# Carbon-removal capacity of silicon nitride and silicon dioxide per etched depth

The **carbon-removal capacity** of a solid is the largest number of carbon atoms that its own nitrogen or oxygen atoms can carry into the gas, per unit area and per unit etched depth. Its dimension is that of a number density.

## 1. Conventions and counting premises

- The index $i$ is "nit" for Si₃N₄ and "ox" for SiO₂.
- $\rho_i$ is the mass density, $M_i$ the molar mass of the formula unit, and $N_A$ the Avogadro constant.
- "Anion" is a label for an N or O atom of the solid and says nothing about its charge. A formula unit holds $k_i$ anions, with $k_{\rm nit}=4$ and $k_{\rm ox}=2$.
- The etch rate $R_i>0$ is the speed at which the surface of the solid recedes.
- Fluxes count atoms per unit area and time.

**P1 (solid).** The solid is flat, stoichiometric, free of carbon and of uniform density. Any reaction layer at its surface has constant thickness and composition, so atoms leave it at the rate at which the etch front delivers them.

**P2 (silicon).** Silicon leaves as SiF₄ and carries no carbon. The plasma supplies the fluorine and hydrogen that the products need.

**P3 (anions).** Each anion leaves in one of the products listed below, and no product returns to the surface. The number $\nu_p$ is the count of carbon atoms per anion in product $p$.

| Solid | Product $p$ | $\nu_p$ |
|---|---|---|
| SiO₂ | CO, COF₂ | 1 |
| SiO₂ | CO₂ | 1/2 |
| SiO₂ | O₂ | 0 |
| Si₃N₄ | HCN, FCN, C₂N₂ | 1 |
| Si₃N₄ | N₂, NF₃ | 0 |

## 2. Carbon removed per anion

Let $f_p$ be the fraction of the anions that leave in product $p$. By P3, $f_p\ge0$ and $\sum_p f_p=1$. Define the **utilisation** as the mean number of carbon atoms removed per anion:

$$\eta_i=\sum_p f_p\,\nu_p . \tag{1}$$

This is a weighted mean of numbers between 0 and 1, so

$$0\le\eta_i\le1 . \tag{2}$$

Carbon removal is called **complete** when $\eta_i=1$: one carbon per O, as in CO, or one per N, as in HCN or FCN. Every listed nitrogen product has $\nu_p=0$ or 1. Hence $1-\eta_{\rm nit}$ is the fraction of the nitrogen that leaves without carbon.

Net reactions show the count per formula unit. Write the carbon source as CF₂ for bookkeeping. A different F/C ratio of the source changes the number of free F atoms in the equation and leaves the carbon count as it is.

Oxide, with CO and CO₂ as products and $1/2\le\eta\le1$:

$$\mathrm{SiO_2}+2\eta\,\mathrm{CF_2}+4(1-\eta)\,\mathrm{F}\to\mathrm{SiF_4}+(4\eta-2)\,\mathrm{CO}+2(1-\eta)\,\mathrm{CO_2}.$$

On the right, oxygen sums to $(4\eta-2)+4(1-\eta)=2$ and carbon to $(4\eta-2)+2(1-\eta)=2\eta$. Each side has 4 fluorine atoms.

Nitride, with FCN and N₂ as products and $0\le\eta\le1$:

$$\mathrm{Si_3N_4}+4\eta\,\mathrm{CF_2}+(12-4\eta)\,\mathrm{F}\to3\,\mathrm{SiF_4}+4\eta\,\mathrm{FCN}+2(1-\eta)\,\mathrm{N_2}.$$

On the right, nitrogen sums to $4\eta+4(1-\eta)=4$. Each side has $4\eta$ carbon atoms and $12+4\eta$ fluorine atoms.

Nitride, with hydrogen present and HCN in place of FCN:

$$\mathrm{Si_3N_4}+4\eta\,\mathrm{CF_2}+4\eta\,\mathrm{H}+(12-8\eta)\,\mathrm{F}\to3\,\mathrm{SiF_4}+4\eta\,\mathrm{HCN}+2(1-\eta)\,\mathrm{N_2}.$$

Each side now has 12 fluorine atoms. The two nitride routes differ in their fluorine demand and remove the same carbon. In all three reactions one formula unit removes $k_i\eta$ carbon atoms.

## 3. Capacity per etched depth

Etch an area $A$ to a depth $\Delta z$.

1. The volume removed is $A\,\Delta z$. By P1 its mass is $\rho_iA\,\Delta z$.
2. One formula unit has mass $M_i/N_A$, so the volume holds $\rho_iN_AA\,\Delta z/M_i$ formula units.
3. Each formula unit releases $k_i$ anions.
4. By Eq. (1) each anion removes $\eta_i$ carbon atoms on average. By P2 the silicon adds none.

The number of carbon atoms removed is the product

$$\mathcal N_{\rm C}=\eta_i\,\frac{k_i\rho_iN_A}{M_i}\,A\,\Delta z .$$

By Eq. (2) its largest value is reached at $\eta_i=1$. Division by $A\,\Delta z$ gives the capacity, which equals the number density of anions:

$$c_{\rm nit}=\frac{4\rho_{\rm nit}N_A}{M_{\rm nit}},\qquad c_{\rm ox}=\frac{2\rho_{\rm ox}N_A}{M_{\rm ox}} . \tag{3}$$

In a time $\Delta t$ the front advances by $\Delta z=R_i\,\Delta t$. The flux of carbon removed by the solid's own anions is therefore

$$J_i=\eta_i\,c_i\,R_i . \tag{4}$$

The three factors are set by the product distribution, by the composition and density of the solid, and by the etch rate.

## 4. The capacity ratio

Divide the two capacities in Eq. (3). The Avogadro constant cancels:

$$\boxed{K\equiv\frac{c_{\rm nit}}{c_{\rm ox}}=\frac{4\rho_{\rm nit}/M_{\rm nit}}{2\rho_{\rm ox}/M_{\rm ox}}} \tag{5}$$

Define the oxide-to-nitride selectivity $s=R_{\rm ox}/R_{\rm nit}$, and take $\eta_{\rm ox}>0$ from here on. Equation (4) gives

$$\frac{J_{\rm nit}}{J_{\rm ox}}=\frac{\eta_{\rm nit}}{\eta_{\rm ox}}\,\frac{K}{s} . \tag{6}$$

At equal etch rate ($s=1$) and with complete removal on both solids, the ratio of the carbon fluxes is $K$.

**Per silicon atom.** The silicon number densities are $n_{\rm nit}=3\rho_{\rm nit}N_A/M_{\rm nit}$ and $n_{\rm ox}=\rho_{\rm ox}N_A/M_{\rm ox}$. Thus $c_{\rm nit}=\tfrac43n_{\rm nit}$ and $c_{\rm ox}=2n_{\rm ox}$, and

$$K=\frac23\,\frac{n_{\rm nit}}{n_{\rm ox}} . \tag{7}$$

Per silicon atom the nitride has 2/3 of the capacity of the oxide. Per etched depth it has the larger capacity when its silicon density exceeds 3/2 times that of the oxide.

**Break-even density.** $K$ is proportional to $\rho_{\rm nit}$. Setting $K=1$ in Eq. (5) gives

$$\rho^{*}=\rho_{\rm ox}\,\frac{M_{\rm nit}}{2M_{\rm ox}},\qquad K=\frac{\rho_{\rm nit}}{\rho^{*}} . \tag{8}$$

A nitride denser than $\rho^{*}$ has $K>1$.

## 5. Carbon balance of the fluorocarbon film

Equation (5) contains no film thickness. Two further premises connect the two.

**P4 (film).** A uniform fluorocarbon film of thickness $h$ and fixed carbon number density $n_f$ covers the solid. All carbon in the products of P3 is taken from this film.

**P5 (net supply).** Let $S(h)$ be the carbon flux deposited by the plasma, minus every loss that uses no anion of the solid. Sputtering of the film and its etching by gas-phase species belong to these losses. The function $S$ is the same on both solids. For $h\ge0$ it is continuously differentiable and strictly decreasing, with $S(0)=D>0$ and $S(h_\infty)=0$ at a finite thickness $h_\infty$.

The film holds $n_fh$ carbon atoms per unit area. It gains $S$ and loses $J_i$, so conservation of carbon reads

$$n_f\,\frac{dh}{dt}=S(h)-\eta_ic_iR_i . \tag{9}$$

In the steady state the left side vanishes, and the thickness $h_i$ obeys

$$S(h_i)=\eta_ic_iR_i . \tag{10}$$

The right side is non-negative and $S$ decreases, so $h_i\le h_\infty$. The limit $h_\infty$ is the steady thickness on a solid that removes no carbon.

## 6. What a thicker film on nitride implies

Compare the two solids in the steady state under the same plasma. Since $S$ is strictly decreasing, $h_{\rm nit}>h_{\rm ox}$ is equivalent to $S(h_{\rm nit})<S(h_{\rm ox})$. By Eq. (10) this is $J_{\rm nit}<J_{\rm ox}$. Insert Eq. (6):

$$\boxed{h_{\rm nit}>h_{\rm ox}\iff\frac{\eta_{\rm nit}}{\eta_{\rm ox}}<\frac{s}{K}} \tag{11}$$

The same steps hold with both inequalities reversed, or with both replaced by equalities. Here $s$ is the ratio of the steady etch rates; no law for these rates has been used. Take $K>1$ in the four consequences below.

**(a) Equal rates, complete removal by nitrogen.** With $s=1$ and $\eta_{\rm nit}=1$, Eq. (2) gives $\eta_{\rm nit}/\eta_{\rm ox}\ge1>1/K$. The film on the nitride is then the thinner one, whatever the utilisation on the oxide.

**(b) Equal rates, thicker film on nitride.** With $s=1$, Eqs. (11) and (2) give

$$\eta_{\rm nit}<\frac{\eta_{\rm ox}}{K}\le\frac1K<1 . \tag{12}$$

Carbon removal by nitrogen is incomplete. A fraction larger than $1-1/K$ of the nitrogen leaves without carbon. A shortage of nitrogen atoms is excluded as the cause, because the nitride releases $K$ times as many anions per unit time as the oxide.

**(c) Unequal rates.** A thicker film on the nitride gives the bound $\eta_{\rm nit}<\eta_{\rm ox}s/K$. For $\eta_{\rm ox}s\le K$ this excludes $\eta_{\rm nit}=1$; by Eq. (2), $s\le K$ is sufficient. For $\eta_{\rm ox}s>K$ the value $\eta_{\rm nit}=1$ satisfies the bound. The slower etch then accounts for the thicker film even with complete removal.

**(d) Unequal supply.** Relax P5 by letting the supply on the nitride be $S(h)+\Delta S$, with constant $\Delta S$. Equation (10) becomes $S(h_{\rm nit})=J_{\rm nit}-\Delta S$, and the nitride film is thicker when $J_{\rm nit}-\Delta S<J_{\rm ox}$. For a common rate $R$ and $\eta_{\rm nit}=1$ this is

$$\Delta S>(K-\eta_{\rm ox})\,c_{\rm ox}R . \tag{13}$$

An excess supply of this size gives a thicker film on the nitride with complete removal. Conclusion (b) therefore needs the common supply function of P5.

## 7. Etch rates that depend on the film

Let the film slow the etch, so that rate and thickness have to be found together.

**P6 (rate law).** $R_i(h)=R_i^0\,g(h)$, where $R_i^0$ is the rate of the bare solid. The attenuation $g$ is the same for both solids. It is positive, continuously differentiable and decreasing, with $g(0)=1$. The utilisations do not depend on $h$.

**P7 (start).** The film grows from $h=0$. The bare removal flux $Q_i=\eta_ic_iR_i^0$ satisfies $0<Q_i<D$.

Equation (9) becomes

$$n_f\,\frac{dh}{dt}=G_i(h),\qquad G_i(h)=S(h)-Q_i\,g(h) . \tag{14}$$

**Existence of the steady state.** At the two ends, $G_i(0)=D-Q_i>0$ and $G_i(h_\infty)=-Q_i\,g(h_\infty)<0$. By the intermediate value theorem $G_i$ has a zero between them. Call the smallest zero $h_i$.

Below $h_i$ the film grows. It cannot cross $h_i$, because the constant $h=h_i$ solves Eq. (14) and solutions are unique for a continuously differentiable $G_i$. The thickness is thus increasing and bounded, and it converges. Its limit is a zero of $G_i$, hence equal to $h_i$.

**Ordering.** Subtract the two growth functions:

$$G_{\rm nit}(h)-G_{\rm ox}(h)=(Q_{\rm ox}-Q_{\rm nit})\,g(h) .$$

If $Q_{\rm nit}<Q_{\rm ox}$, then $G_{\rm nit}>G_{\rm ox}\ge0$ on the whole interval $0\le h\le h_{\rm ox}$. The first zero of $G_{\rm nit}$ lies beyond this interval, so $h_{\rm nit}>h_{\rm ox}$. Exchanging the labels gives the opposite case, and equal $Q_i$ give equal thicknesses. With the bare selectivity $s_0=R_{\rm ox}^0/R_{\rm nit}^0$, the condition $Q_{\rm nit}<Q_{\rm ox}$ reads

$$\boxed{h_{\rm nit}>h_{\rm ox}\iff\frac{\eta_{\rm nit}}{\eta_{\rm ox}}<\frac{s_0}{K}} \tag{15}$$

For $K>1$, the bound (12) therefore also follows from a thicker nitride film at equal bare rates.

**Relation between the two selectivities.** P6 gives

$$s=s_0\,\frac{g(h_{\rm ox})}{g(h_{\rm nit})} .$$

When the nitride film is thicker, $s\ge s_0$. The bound of Eq. (15) is then at least as tight as that of Eq. (11).

## 8. A model with a closed solution

**P8 (assumed forms).** The substrate-independent loss is proportional to the film thickness, and the attenuation is exponential:

$$S(h)=D\left(1-\frac{h}{h_\infty}\right),\qquad g(h)=e^{-h/\lambda} .$$

The flux $D$ and the lengths $h_\infty$ and $\lambda$ are assumed positive parameters of the model. These forms satisfy P5 and P6. Drop the index $i$ while treating one solid.

**Uniqueness.** The second derivative $G''=-(Q/\lambda^2)\,e^{-h/\lambda}$ is negative, so $G$ is concave. A concave function with $G(0)>0$ has at most one zero at positive $h$, and its slope there is negative. Section 7 shows that this zero exists.

**Solution.** The steady-state condition is

$$D\left(1-\frac{h}{h_\infty}\right)=Q\,e^{-h/\lambda} . \tag{16}$$

Put $u=(h_\infty-h)/\lambda$. The left side becomes $D\lambda u/h_\infty$ and the right side $Q\,e^{-h_\infty/\lambda}e^{u}$. Hence

$$u\,e^{-u}=a,\qquad a=\frac{Q}{D}\,\frac{h_\infty}{\lambda}\,e^{-h_\infty/\lambda} . \tag{17}$$

The function $y\,e^{-y}$ has its maximum $1/e$ at $y=1$. Together with $0<Q<D$ this gives $0<a<1/e$. Equation (17) thus has two positive roots, one on each side of $u=1$.

To choose between them, differentiate $G$ and eliminate $Q$ with Eq. (16):

$$G'(h)=-\frac{D}{h_\infty}+\frac{Q}{\lambda}\,e^{-h/\lambda}=-\frac{D}{h_\infty}\,(1-u) . \tag{18}$$

The slope at the steady state is negative, so $u<1$. Let $W_0$ be the principal branch of the Lambert function, defined by $W_0(x)\,e^{W_0(x)}=x$ with $W_0\ge-1$. Equation (17) is $(-u)\,e^{-u}=-a$, so $u=-W_0(-a)$ and

$$h=h_\infty+\lambda\,W_0(-a),\qquad R=R^0e^{-h/\lambda} . \tag{19}$$

**Stability.** For a small displacement $\delta h$, Eq. (14) gives $n_f\,d(\delta h)/dt=G'\,\delta h$ to first order. Since $G'<0$, the displacement decays.

**Response to the removal flux.** Differentiate $G=0$ with respect to $Q$. This gives $G'\,dh/dQ-e^{-h/\lambda}=0$, or

$$\frac{dh}{dQ}=-\frac{h_\infty\,e^{-h/\lambda}}{D\,(1-u)}<0 .$$

A larger removal flux thins the film, in agreement with Eq. (15). The solid enters $h$ through the product $Q=\eta cR^0$. A lower utilisation and a bare rate lowered by the same factor therefore give the same thickness.

**Utilisation from thicknesses and rates.** With the linear supply, Eq. (10) is $D\,(h_\infty-h_i)/h_\infty=\eta_ic_iR_i$. Divide the nitride equation by the oxide equation:

$$\frac{\eta_{\rm nit}}{\eta_{\rm ox}}=\frac{s}{K}\,\frac{h_\infty-h_{\rm nit}}{h_\infty-h_{\rm ox}} . \tag{20}$$

Subtracting the two equations at a common steady rate $R$ gives instead

$$h_{\rm nit}-h_{\rm ox}=\frac{h_\infty\,c_{\rm ox}R}{D}\,(\eta_{\rm ox}-K\eta_{\rm nit}) . \tag{21}$$

**Range of validity.** The capacity ratio (5) rests on P1–P3. The criterion (11) rests on P1–P5 and a steady state. The criterion (15) adds P6 and P7, and Eqs. (16)–(21) add P8.

## 9. Numerical illustration

Take two model solids with assumed densities: 3.1 g/cm³ for dense Si₃N₄ and 2.2 g/cm³ for thermal oxide. The atomic masses are 28.085 amu for Si, 14.007 amu for N and 15.999 amu for O.

**Capacities.** Equation (3) gives:

| Quantity | Si₃N₄ | SiO₂ |
|---|---|---|
| Molar mass $M_i$ (g/mol) | 140 | 60.1 |
| Silicon density $n_i$ (nm⁻³) | 39.9 | 22.1 |
| Capacity $c_i$ (C atoms per nm² and per nm of depth) | 53.2 | 44.1 |

The capacity ratio of Eq. (5) is $K$ = **1.21**. The silicon densities stand in the ratio 1.81, which exceeds 3/2 and so outweighs the factor 2/3 in Eq. (7). By Eq. (8) the nitride keeps the larger capacity down to a density of 2.57 g/cm³.

Under P1–P5 and at equal etch rate, a thicker film on this nitride requires $\eta_{\rm nit}$ < 0.828. The fraction of its nitrogen that leaves without carbon then exceeds 17.2 %.

**Films.** For the model of Section 8, assume $D$ = 400 nm⁻² s⁻¹, $h_\infty$ = 4 nm and $\lambda$ = 3 nm. For the oxide assume $\eta_{\rm ox}$ = 1 and a bare rate of 6 nm/s. Compare it with four assumed states of the nitride:

1. Complete removal, with the bare rate chosen so that the steady rate equals that of the oxide.
2. Complete removal, with the same bare rate as the oxide.
3. Utilisation 0.5, with the same bare rate as the oxide.
4. Complete removal, with a bare rate of 3 nm/s, half that of the oxide.

State 1 follows from Eq. (21) and P6, and the other rows from Eq. (19). Every row has $Q<D$, as P7 requires. The thicknesses and rates are results of the model.

| Surface | $\eta$ | $R^0$ (nm/s) | $Q/D$ | $h$ (nm) | $R$ (nm/s) | $s$ |
|---|---|---|---|---|---|---|
| Oxide | 1 | 6 | 0.662 | 3.04 | 2.18 | – |
| Nitride 1 | 1 | 5.62 | 0.747 | 2.84 | 2.18 | 1 |
| Nitride 2 | 1 | 6 | 0.798 | 2.70 | 2.44 | 0.894 |
| Nitride 3 | 0.5 | 6 | 0.399 | 3.50 | 1.87 | 1.17 |
| Nitride 4 | 1 | 3 | 0.399 | 3.50 | 0.933 | 2.33 |

In states 1 and 2 the nitride carries the thinner film, as Eqs. (11) and (15) require for complete removal and $K>1$. In state 1 the difference is 0.199 nm. By Eq. (13), reversing its sign at the same steady rate takes an excess supply above 19.9 nm⁻² s⁻¹, or 4.97 % of $D$.

In state 3 the nitride film is thicker than the oxide film, and $s<K$. Equation (11) proves incomplete removal, with $\eta_{\rm nit}$ < 0.967. Equation (15) tightens the bound to 0.828, and Eq. (20) returns the value 0.50.

State 4 has the same film thickness as state 3, but $s>K$. The bound of Eq. (11) is now 1.93, which admits complete removal. Here the nitrogen removes one carbon per atom, and the film is thicker because the nitride etches more slowly.

The steady film thickness $h$ on the nitride, from Eq. (19), is plotted against $\eta_{\rm nit}$ for bare rates of 6 and 3 nm/s, with $D$, $h_\infty$ and $\lambda$ fixed at the values above. At the same bare rate as the oxide, the curve crosses the oxide thickness of 3.04 nm at $\eta_{\rm nit}=\eta_{\rm ox}/K$ = 0.828, the threshold of Eq. (15). At half that rate it stays above the oxide value up to complete removal, so a thicker film alone does not prove that nitrogen leaves without carbon.

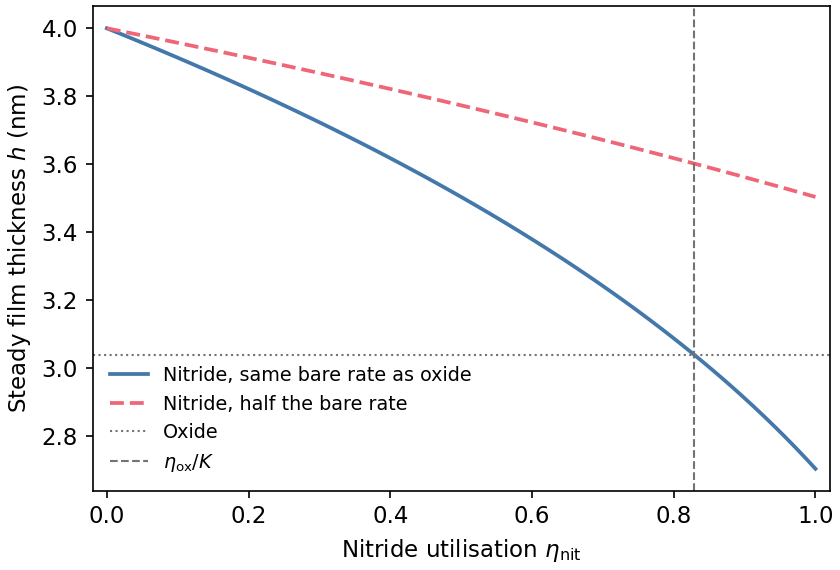

